# Carrier density and degeneracy from quantum oscillations

The longitudinal resistance of a two-dimensional electron gas oscillates in a perpendicular magnetic field $B$. Under the premises below, the oscillation is governed by the phase $f/B$, and its frequency $f$ fixes the sheet density:

$$
n=\frac{g\,e\,f}{h}. \tag{1}
$$

Here $g$ counts the spin and valley copies that share each Landau level. It is a number of copies, not the Landé factor. The filling factors at successive resistance minima differ by the same $g$.

## Premises and conventions

1. The electron charge is $-e$ with $e>0$. The field points along $z$, normal to the layer, with $B>0$. Frequencies in $1/B$ are in cycles, so $f$ has the unit tesla.
2. One subband is occupied. Electrons are independent, and each copy has a parabolic band with in-plane masses $m_x$ and $m_y$ along its principal axes.
3. The $g$ copies have coinciding energy ladders. This is the meaning of "unresolved" here.
4. The total sheet density $n$ stays fixed while $B$ is swept, and the temperature is zero.
5. Each Landau level is broadened into a Lorentzian of half width $\Gamma>0$, which may depend on $B$. To keep the broadened ladder periodic, its sum is continued to all integers $N$. The resulting density of states is used for $E>0$ and set to zero for $E<0$.
6. The longitudinal resistivity is a fixed, increasing function of the density of states at the Fermi energy, divided by its zero-field value.

## Step 1: the Landau ladder

In the Landau gauge $\mathbf A=(0,Bx,0)$ the Hamiltonian of one copy is

$$
H=\frac{p_x^2}{2m_x}+\frac{(p_y+eBx)^2}{2m_y}.
$$

It does not contain $y$, so $p_y$ is conserved. Inserting $\psi=e^{iky}\chi(x)$ replaces $p_y$ by $\hbar k$. Taking $eB$ out of the squared bracket gives

$$
H_k=\frac{p_x^2}{2m_x}+\frac{e^2B^2}{2m_y}\left(x-x_k\right)^2,
\qquad x_k=-\frac{\hbar k}{eB}.
$$

This is a harmonic oscillator with mass $m_x$ and centre $x_k$. Its spring constant must equal $m_x\omega^2$, so

$$
\omega=\frac{eB}{\sqrt{m_xm_y}},\qquad
E_N=\hbar\omega\left(N+\tfrac12\right),\quad N=0,1,2,\ldots
$$

The energy does not depend on $k$. All states with different centres $x_k$ therefore belong to the same level.

The masses enter through the product $m_xm_y$. Two valleys whose mass ellipses are rotated by a right angle thus have the same ladder, provided that their band edges coincide. Such valleys count as copies in the sense of premise 3.

## Step 2: states per level

Take a rectangle with sides $L_x$ and $L_y$ and periodic boundary conditions along $y$. The allowed wave numbers are spaced by $2\pi/L_y$, so neighbouring centres are separated by

$$
\Delta x_k=\frac{\hbar}{eB}\,\frac{2\pi}{L_y}=\frac{h}{eBL_y}.
$$

The number of centres inside the width $L_x$ differs from $L_x/\Delta x_k$ by at most one. Dividing by the area $L_xL_y$ and letting the area grow gives the density of states in one level of one copy:

$$
n_L=\frac{eB}{h}. \tag{2}
$$

The masses have dropped out. With $g$ coinciding copies, one level holds $g\,eB/h$ electrons per area.

## Step 3: the broadened density of states

Measure energy in units of the level spacing:

$$
u=\frac{E}{\hbar\omega},\qquad \gamma=\frac{\Gamma}{\hbar\omega}.
$$

By premise 5 the density of states for $E>0$ is

$$
D(E)=\frac{g\,eB}{h}\,\frac{1}{\hbar\omega}\,P(u),\qquad
P(u)=\sum_{N=-\infty}^{\infty}\frac{\gamma/\pi}{\left(u-N-\frac12\right)^2+\gamma^2}.
$$

The prefactor is independent of the field, because $\omega$ is proportional to $B$:

$$
D_0=\frac{g\,eB}{h\,\hbar\omega}=\frac{g\sqrt{m_xm_y}}{2\pi\hbar^2}.
$$

This is the zero-field density of states. To see it, note that the ellipse of energy $E$ in $k$-space has area $2\pi E\sqrt{m_xm_y}/\hbar^2$. Dividing by $4\pi^2$, differentiating with respect to $E$ and multiplying by $g$ reproduces $D_0$. Hence $P=D/D_0$.

The function $P$ has period 1 in $u$, so it can be written as a Fourier series. In the coefficient, the sum over $N$ joins the unit intervals into one integral over the whole axis:

$$
c_s=\int_0^1P(u)\,e^{-2\pi isu}\,du
=\int_{-\infty}^{\infty}\frac{\gamma/\pi}{\left(u-\frac12\right)^2+\gamma^2}\,e^{-2\pi isu}\,du .
$$

The shift by $\frac12$ produces the factor $e^{-i\pi s}=(-1)^s$. The Fourier transform of the Lorentzian produces $e^{-2\pi|s|\gamma}$. With the damping factor

$$
a=e^{-2\pi\gamma}=e^{-2\pi\Gamma/(\hbar\omega)},\qquad 0<a<1,
$$

the coefficients are $c_s=(-1)^sa^{|s|}$.

Now set $q=-a\,e^{2\pi iu}$. The terms with $s$ and $-s$ are complex conjugates, and the geometric series converges because $|q|=a<1$. Therefore

$$
P(u)=1+2\,\mathrm{Re}\sum_{s=1}^{\infty}q^s
=\mathrm{Re}\,\frac{1+q}{1-q}
=\frac{1-|q|^2}{|1-q|^2},
$$

which is

$$
P(u)=\frac{1-a^2}{1+2a\cos(2\pi u)+a^2}. \tag{3}
$$

Three properties follow:

- $P$ is positive, since $0<a<1$.
- Its integral over one period is $c_0=1$.
- Its smallest value occurs where the cosine equals 1, at integer $u$:

$$
P_{\min}=\frac{1-a^2}{(1+a)^2}=\frac{1-a}{1+a}.
$$

Integer $u=j$ means $E=j\hbar\omega$, midway between the level energies $E_{j-1}$ and $E_j$.

## Step 4: fixed density sets the phase

The Fermi energy moves as $B$ changes, because the density is fixed. Its position must therefore be calculated. Let $u_F=E_F/(\hbar\omega)$. At zero temperature,

$$
n=\int_0^{E_F}D(E)\,dE=\frac{g\,eB}{h}\int_0^{u_F}P(u)\,du.
$$

Define the field

$$
f=\frac{n\,h}{g\,e}. \tag{4}
$$

The condition of fixed density then becomes

$$
\frac{f}{B}=Y(u_F),\qquad Y(u_F)=\int_0^{u_F}P(u)\,du. \tag{5}
$$

Since $P$ is positive, $Y$ increases strictly. Since $P$ has period 1 and unit integral over that period,

$$
Y(u+1)=Y(u)+1,\qquad Y(j)=j\quad\text{for integer }j.
$$

Raising $f/B$ by 1 thus raises $u_F$ by 1 at a given damping factor $a$, and $P(u_F)$ returns to its old value. The density of states at the Fermi energy is a function of the phase $f/B$ with period 1. The damping factor sets the shape and size of the oscillation. This identifies $f$ in equation (4) as the frequency in $1/B$, and solving (4) for $n$ gives equation (1).

## Step 5: position of the minima and filling factor

During a field sweep $a$ changes with $B$, so the oscillation has a changing envelope. The lower envelope of $D(E_F)/D_0$ is $(1-a)/(1+a)$. The curve touches it when $u_F$ is an integer. By equation (5) and the strict increase of $Y$, this happens when $f/B$ is the same integer:

$$
\frac{1}{B_j}=\frac{j}{f},\qquad j=1,2,3,\ldots \tag{6}
$$

By premise 6, the resistivity touches its own lower envelope at the same fields. A "minimum" below means such a contact point. Its position does not depend on $\Gamma$, even when $\Gamma$ changes with the field.

Both oscillating curves touch their lower envelopes at the same integer values of $f/B$, although the broader levels give the smaller oscillation. Plotted is the density of states at the Fermi energy, $D(E_F)/D_0$, for fixed density $n$ and a width $\Gamma$ that does not change with the field. The damping factor is then $a=a_1^{f/B}$, where $a_1$ is its value at $B=f$, here 4/5 for the narrower and 2/3 for the broader levels.

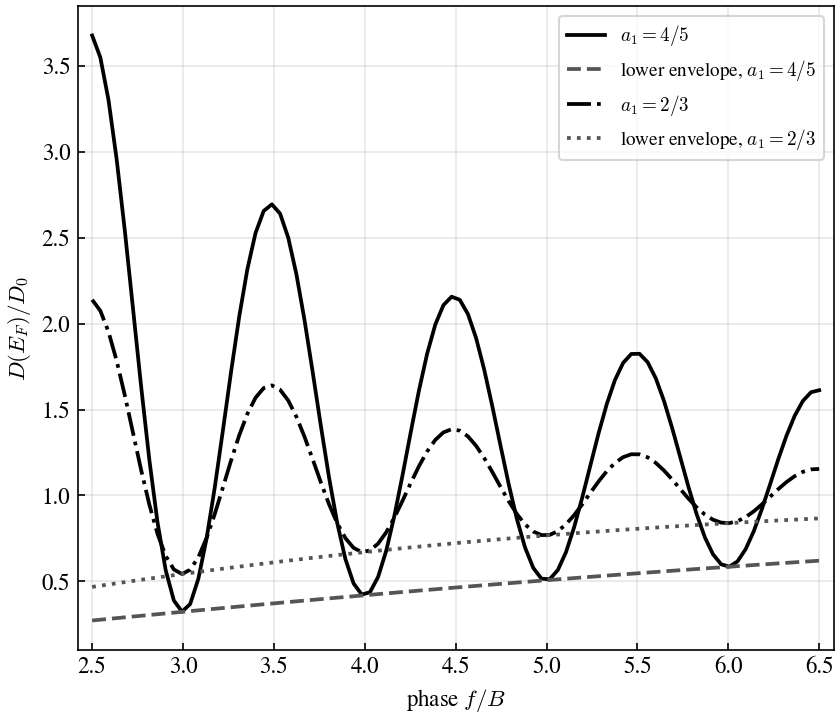

The filling factor is the number of electrons per state of a single copy's level:

$$
\nu=\frac{n}{n_L}=\frac{n\,h}{eB}=\frac{g\,f}{B}.
$$

At the minima this becomes $\nu_j=gj$, and so

$$
\nu_{j+1}-\nu_j=g.
$$

Each step from one minimum to the next fills one more level in every copy.

## Step 6: finding the degeneracy

The oscillation frequency determines the ratio $n/g$. A second measurement of $n$ therefore determines $g$. For one occupied valley the Hall slope provides it.

Let all electrons share a drift velocity $\mathbf v$, with friction coefficients $\eta_x$ and $\eta_y$ along the principal axes. The steady-state force balance along $y$ is

$$
0=-e\left(E_y-v_xB\right)-\eta_yv_y .
$$

For current along $x$, $v_y=0$, and hence $E_y=v_xB$. The current density is $j_x=-nev_x$, so

$$
\frac{E_y}{j_x}=-\frac{B}{ne}.
$$

The magnitude of the Hall slope is $r_H=1/(ne)$, whatever the values of the friction coefficients. Combining it with equation (1) gives

$$
g=\frac{n\,h}{e\,f}=\frac{h}{e^2\,r_H\,f}. \tag{7}
$$

Under the premises $g$ is an integer. The value from equation (7) is therefore assigned to the nearest integer.

## Step 7: extracting the frequency from readings

Number five successive minima by $i=0,1,2,3,4$ in order of falling field. If the first has the unknown index $j_0$, equation (6) reads

$$
x_i=\frac{1}{B_i}=\frac{j_0+i}{f}.
$$

A straight line through $x_i$ against $i$ has slope $1/f$. The mean of $i$ is 2, and the sum of $(i-2)^2$ is 10. The least-squares slope is therefore

$$
\frac1f=\frac{1}{10}\sum_{i=0}^{4}(i-2)\,x_i
=\frac{-2x_0-x_1+x_3+2x_4}{10}. \tag{8}
$$

The fitted line passes through the mean point, which gives the index of the first minimum:

$$
j_0=f\,\bar x-2,\qquad \bar x=\frac15\sum_{i=0}^{4}x_i .
$$

An integer result for $j_0$ is a check on the phase in equation (6), because the slope alone does not use that phase.

## Numerical illustration: an AlAs well with one valley occupied

Consider a model AlAs quantum well in which strain leaves one conduction valley occupied. Both spin states are taken as occupied and unresolved, so the expected number of copies is $g=1\times2=2$. The field and Hall readings are made up for this model.

The minima lie at 1.551 T, 1.240 T, 1.035 T, 0.886 T and 0.775 T. The magnitude of the Hall slope is 2080 Ω/T.

**Frequency.** Equation (8) gives $f=$ 6.20 T. The index of the first minimum comes out as $j_0=$ 4.00, which rounds to 4. The five minima therefore carry the indices 4 to 8.

**Degeneracy.** Equation (7) gives $g=$ 2.00. The nearest integer is 2, in agreement with two unresolved spin copies in one valley.

**Density.** With $g=2$, equation (1) gives

$n=$ 3.00 × 10¹¹ cm⁻².

The Hall slope gives 3.00 × 10¹¹ cm⁻². The two densities agree within 1 percent.

**Filling factors.** The table compares $gf/B$, evaluated with the fitted frequency, with the predicted value $gj$.

| Index $j$ | $B$ (T) | $1/B$ (1/T) | $gf/B$ | $gj$ |
|---|---|---|---|---|
| 4 | 1.551 | 0.6447 | 7.99 | 8 |
| 5 | 1.240 | 0.8065 | 10.00 | 10 |
| 6 | 1.035 | 0.9662 | 11.98 | 12 |
| 7 | 0.886 | 1.1287 | 13.99 | 14 |
| 8 | 0.775 | 1.2903 | 16.00 | 16 |

The assigned filling factors rise in steps of 2, the number of copies.

If the same total density were shared equally by two valleys with coinciding ladders, $g$ would be 4. Equation (4) would then give a frequency of 3.10 T, half the single-valley value, and the filling factors at successive minima would differ by 4.